# Electron degeneracy and the shear softening of n-type germanium

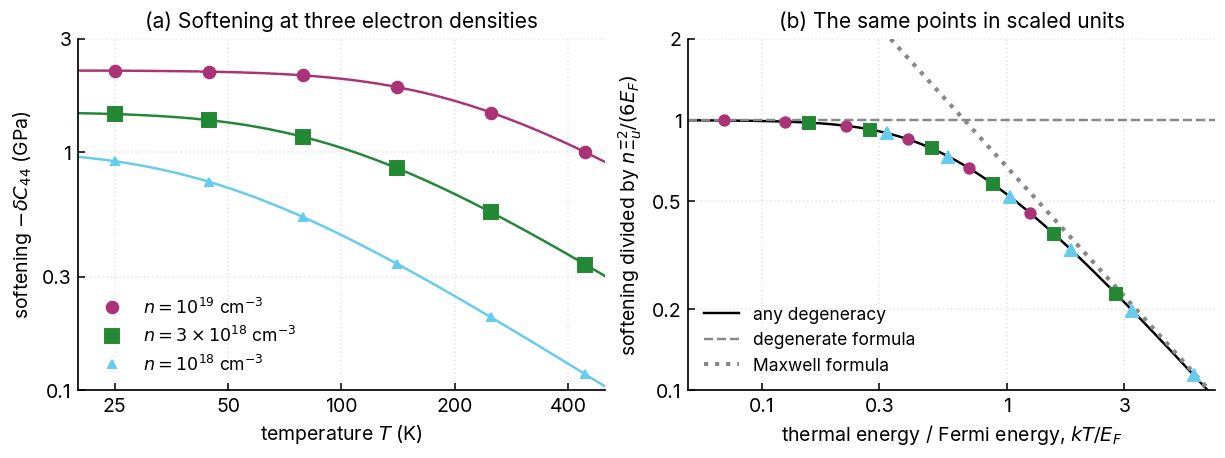

**Figure 1.** Reduction of the shear stiffness $C_{44}$ by conduction electrons, calculated for independent electrons and slow strain. (a) Softening $-\delta C_{44}$ against temperature $T$ at three electron densities $n$. (b) The same points, with thermal energy $kT$ divided by the zero-temperature Fermi energy $E_F$, and softening divided by its zero-temperature value. $\Xi_u = 16$ eV sets how strongly shear shifts the electron energies. All axes are logarithmic.

Germanium's conduction electrons occupy four equivalent energy valleys. Shear raises some valleys and lowers others; electrons move to the lower ones, which reduces the energy cost of the shear and softens the crystal. In Fig. 1a, the vertical gap between the magenta and light blue markers shows what ten times more electrons achieve: a factor of about 2.4 at 25 K, but between 8 and 9 at the hottest points. In the cold, most electrons are locked in by filled states, and only those near the Fermi energy can respond. The softening then follows $n/E_F$. Since $E_F \propto n^{2/3}$, this grows only as $n^{1/3}$, a factor of 2.2 for tenfold density. In a hot, dilute gas this blocking fades and the softening approaches $n/T$, which would give a factor of 10.

Figure 1b shows that one ratio, $kT/E_F$, governs the change: all three densities fall on the black curve. The two limiting formulas cross at $kT/E_F = 2/3$. With $E_F = 31$ meV at $10^{19}$ cm$^{-3}$, that means about 240 K; at $10^{18}$ cm$^{-3}$, where $E_F$ is 4.6 times smaller, about 52 K. The drop from the crossing to the black curve gives the fraction of the predicted softening that is missing there. The magenta circle beside the crossing is the 250 K point of Fig. 1a, where the same fraction separates it from its cold plateau.